Student: Take a model fulleride patterned on Rb₃C₆₀ and follow one of its low-frequency H_g vibrations at zero wave vector. When a superconducting gap opens, the electrons lose their low-energy excitations, so I expect the line to narrow. Is that the right sign?

Lecturer: Premises first. We take one clean band at T = 0, with a constant density of states N(0) per spin and cell, and let the band energy ξ, measured from the Fermi level, run from −∞ to ∞. A pairing interaction independent of k gives an s-wave gap Δ in BCS mean-field theory, with quasiparticle energy E = √(ξ² + Δ²).

One component of the mode has the normal-state energy Ω₀ = ħω₀. It shifts the electron level k, for both spins, by g_k Q/√n, where Q = b + b† is the phonon coordinate and n the number of cells. The vertex g_k is even in k. Its averages ⟨…⟩ over a surface of constant energy are taken to be independent of ξ. We represent the H_g symmetry by ⟨g_k⟩ = 0, write ⟨g_k²⟩ = g², and keep the phonon self-energy Σ to second order in g.

Now your guess. In the normal state the coupling is a sum of occupation numbers, each of which commutes with the band Hamiltonian. It causes no transitions, so Σ vanishes at nonzero frequency. There is no electronic width for the gap to remove.

Student: Then why should the paired state respond? The operator is the same.

Lecturer: The occupations are no longer conserved. For the pair (k↑, −k↓), the gap mixes the empty state, at energy 0, with the full state, at 2ξ. The ground state u|empty⟩ + v|full⟩ has energy ξ − E, with 2uv = Δ/E. The orthogonal combination, which holds two quasiparticles, lies 2E higher. The occupation is 0 in the empty state and 2 in the full one, so its matrix element between the two eigenstates has magnitude 2uv = Δ/E. That is the coherence factor. Second-order perturbation theory at the energy Ω = ħω > 0 gives

Σ(Ω) = N(0)g² ∫ dξ (Δ/E)² [1/(Ω − 2E + i0) − 1/(Ω + 2E)].

With x = Ω/2Δ and the substitution s = ξ/E, this becomes

Σ = −2N(0)g² F(x),   F(x) = ∫₀¹ ds/(1 − x² + x²s² − i0).   (1)

For x < 1 the integral is an arctangent. For x > 1 the denominator vanishes at s = √(x² − 1)/x, so there is a principal value and an imaginary part:

F(x) = arcsin(x)/[x√(1 − x²)]   for x < 1,
F(x) = [−arcosh(x) + iπ/2]/[x√(x² − 1)]   for x > 1.   (2)

Student: How do I get a line position and a width from that?

Lecturer: From the poles of the propagator D = 2Ω₀/(Ω² − Ω₀² − 2Ω₀Σ). Define the coupling λ = 2N(0)g²/Ω₀ and x₀ = Ω₀/2Δ. The poles obey

x² = x₀²[1 − 2λF(x)].   (3)

Write the pole as Ω₀ + δ − iΓ/2, so that δ is the shift from the normal state and Γ the full width at half maximum. To first order in λ,

δ = −λΩ₀ Re F(x₀),   Γ = 2λΩ₀ Im F(x₀).   (4)

This step requires both λ|F| and λx₀|dF/dx| to be small compared with 1. For numbers, assume Ω₀ = 30 meV, Δ = 5 meV and λ = 0.05, so that x₀ = 3. All the results belong to this model and are not data on Rb₃C₆₀. The first change is to switch on the gap. Predict the signs.

Student: The phonon lies above 2Δ, so it can break a pair, and the line broadens. But second-order perturbation theory lowers energies, so it should soften.

Lecturer: It lowers the ground state. An excited level is pushed down by the states above it and up by the states below it. The pair states carry the weight (Δ/E)², which is concentrated near the threshold 2E = 2Δ. Integrating over ξ, the fraction of that weight with 2E < Ω₀ is (2/π) arccos(1/x₀), here 78 percent. That suggests hardening.

Student: But if I move the mode close to the threshold, your fraction goes to zero. Then the sign should flip while the mode is still above 2Δ.

Lecturer: The count ignores the energy denominators, and the few states below the mode are then very close to it. As long as the conditions on (4) hold, the sign of the shift is set by the principal value, and Re F in (2) is negative for every x > 1. Put x₀ = cosh θ, and (4) becomes

δ = 2λΔ θ/sinh θ,   Γ = 2πλΔ/sinh θ.   (5)

Both are positive. The model mode hardens by 0.312 meV and acquires a width of 0.555 meV. Their ratio δ/Γ = θ/π is independent of the coupling, so shift and width together determine the gap: Δ = Ω₀/[2 cosh(πδ/Γ)].

Student: You evaluated Σ at the unshifted energy. Does the answer survive solving (3)?

Lecturer: Continue the x > 1 expression to complex x and solve (3) for the root near x₀. The pole gives δ = 0.311 meV and Γ = 0.530 meV. The signs stand, and both values are within a tenth of the first-order ones.

For the second change, raise Δ by 10 percent at fixed Ω₀ and λ.

Student: A larger gap makes pairs harder to break. The width should fall.

Lecturer: The phonon still has enough energy, and energy conservation selects the states with E = Ω₀/2. Their squared coherence factor is 1/x₀², which grows with Δ. Their density is proportional to E/|ξ| = x₀/√(x₀² − 1), which grows as the threshold approaches. So the width rises. The shift should rise too, since more weight now sits closer beneath the mode.

To calculate, write (5) as δ = λΩ₀ 2θ/sinh 2θ and Γ = 2πλΩ₀/sinh 2θ. Both decrease with θ, and dθ/d ln Δ = −coth θ. Hence

d ln Γ/d ln Δ = 1 + coth²θ,
d ln δ/d ln Δ = 1 + coth²θ − (coth θ)/θ.

At our starting point these exponents are 2.12 and 1.52, so the width responds more strongly. The finite change gives δ = 0.360 meV and Γ = 0.681 meV, increases of 16 and 23 percent.

Student: Let me choose the third change. Replace the carbon mass M = 12 amu by 13 amu, holding the force constants, the level shift per unit displacement and Δ fixed. Heavier atoms have a smaller zero-point amplitude, so g² drops, and both effects must shrink.

Lecturer: The squared amplitude is ħ/(2Mω₀), and ω₀ varies as 1/√M, so g² does fall as 1/√M. But Ω₀ falls by the same factor, which leaves λ unchanged. In (5) the prefactors stay fixed, while the mode moves toward the threshold and θ decreases. Both θ/sinh θ and 1/sinh θ therefore increase.

The normal-state energy drops to 28.8 meV. Measured from that new energy, the hardening is 0.318 meV, up by 2.1 percent. The width is 0.581 meV, up by 4.6 percent. The approach to the threshold outweighs the weaker vertex.

Student: Then a higher H_g mode with the same λ should respond less, although its g² is larger.

Lecturer: Yes, because θ is larger. A mode at an assumed 50 meV hardens by 0.234 meV and has a width of 0.321 meV, both below our starting values.

The plot below shows the first-order shift and width (5) against Ω₀ for modes above the threshold 2Δ = 10 meV, at fixed Δ = 5 meV and λ = 0.05. Both are positive and fall as the mode moves away from the threshold. The width falls faster, so the ratio δ/Γ = θ/π grows with Ω₀.

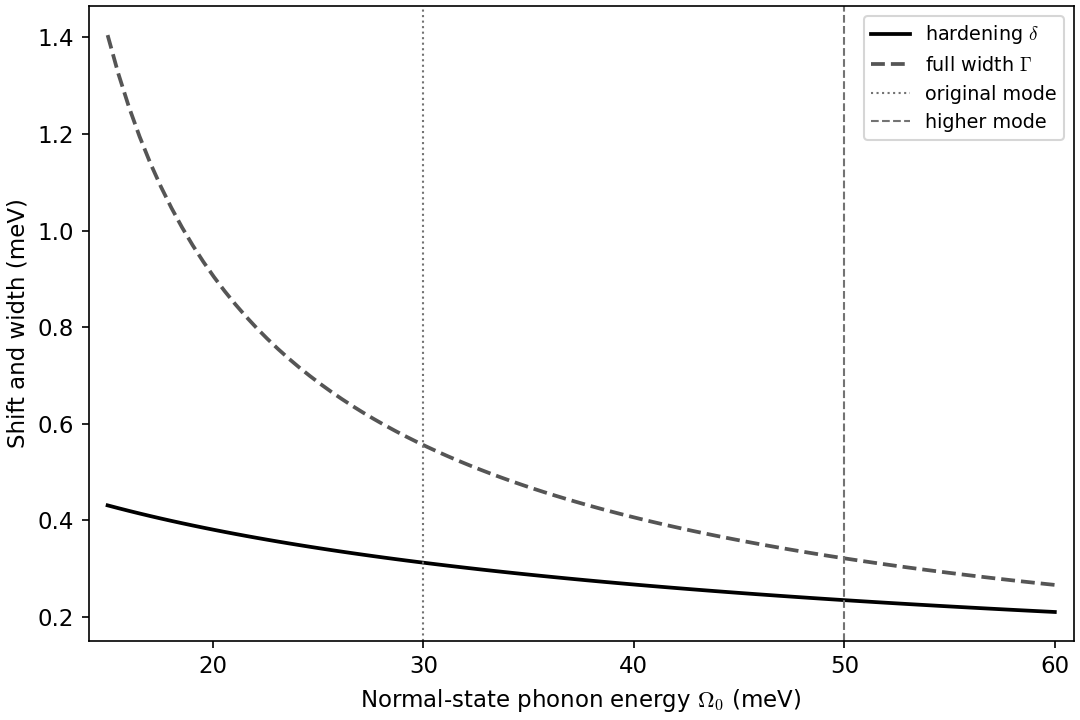

For the fourth change, go the other way. Put the mode at an assumed 6 meV, below 2Δ, again with the same λ.

Student: Now it cannot break a pair, so it has no width. Every pair state lies above it and pushes it down. It softens.

Lecturer: Correct. With x₀ = 0.600, equation (2) gives the real value F = 1.34, and (4) gives a softening of 0.402 meV. Solving (3) gives 0.398 meV. The response to the gap is reversed in magnitude as well. The integrand in (1) increases with x for x < 1, so a larger gap means a smaller F. Raising Δ by the same 10 percent reduces the first-order softening to 0.379 meV.

Student: Yet F(0) = 1. A mode far below the threshold still softens by the fraction λ, however remote the pair states are. And you told me that Σ vanishes without a gap. How can the limit be independent of Δ?

Lecturer: Check it statically. The pair energy ξ − E has the second derivative −Δ²/E³ with respect to ξ. Shift each level by g_k Q/√n and add up the pairs. The curvature of the total energy with respect to Q is

−N(0)g² ∫ dξ Δ²/E³ = −2N(0)g²,

which is Σ(0). The energy denominators grow as Δ, but so does the range of ξ in which empty and full states are mixed, and the two cancel. A slow mode lets the occupations follow the displaced levels and lower the energy. Removing the gap at fixed Ω is the other limit, x → ∞, where F → 0. The limits Ω → 0 and Δ → 0 do not commute.

Student: Then for the fifth change I put the mode right at 2Δ. From below, (4) predicts infinite softening. From above, it predicts a finite hardening λΩ₀ and an infinite width. Those cannot both hold.

Lecturer: Neither does, because the conditions on (4) are violated. Return to (3) and take λ < 1/2. The difference x² − x₀²[1 − 2λF(x)] is negative at x = 0, increases with x, and tends to +∞ as x approaches 1 from below. It therefore has one real root below the threshold, an undamped mode. For x₀ = 1 that root lies below the normal-state energy, so the sign is softening.

For the size, put x = 1 − ε with ε small. Then F ≈ π/[2√(2ε)], and (3) reduces to (2ε)^(3/2) = πλ. As λ → 0,

δ ≈ −(Ω₀/2)(πλ)^(2/3).

With Ω₀ = 10 meV and our λ, this limiting law gives a softening of 1.46 meV, and the root of (3) gives 1.31 meV. Doubling λ doubles the first-order shifts of the earlier cases. Here it multiplies the shift by 1.60, close to the limiting factor 2^(2/3) = 1.59. The mode moves away from the singularity that drives it, which weakens the response.

Student: Your argument for a root never used the value of x₀. It would give an undamped mode below 2Δ for our original phonon too, which you said hardens.

Lecturer: It does, and the spectrum contains both. For Ω₀ = 30 meV the extra pole lies 0.129 meV below 2Δ. The residue of D there is

Z = x₀/(x + λx₀² dF/dx),

evaluated at the root. It equals 0.018, against 1 for the uncoupled phonon. The phonon has pushed a state out of the bottom of the pair continuum and lent it a small part of its weight. The hardened, broadened line is the one described by (5).

Student: One more objection. You froze Δ and ignored the Coulomb interaction. Shouldn't the electrons screen the vertex?

Lecturer: Take the Coulomb interaction to act through the total density alone. With an isotropic gap, the changes that the mode induces in the total density and in Δ are proportional to ⟨g_k⟩ in linear response. They vanish for our vertex, so Δ stays fixed and this interaction does not screen the vertex.

That suggests the sixth change: give the vertex a nonzero average at fixed g². Split it into ⟨g_k⟩ and a remainder of zero average. The constant part multiplies the total electron number, which commutes with the full electronic Hamiltonian and so causes no transitions.

Student: But your matrix element Δ/E does not vanish for a constant vertex.

Lecturer: It was computed with the phase of Δ frozen. A common, time-dependent shift of all levels is removed by a phase factor on the electron operators. The phase of Δ turns with it, and no pair is broken. The remainder of the vertex acts as before, so in (1)

g² → ⟨g_k²⟩ − ⟨g_k⟩².

This variance cannot exceed g², so the first-order shift and width keep their signs and shrink by a common factor. For ⟨g_k⟩ = g/2 the factor is 3/4, and our original mode has δ = 0.234 meV and Γ = 0.417 meV, with δ/Γ unchanged. For a totally symmetric mode with a constant vertex the variance is zero, and the gap neither shifts nor broadens the line, on either side of 2Δ.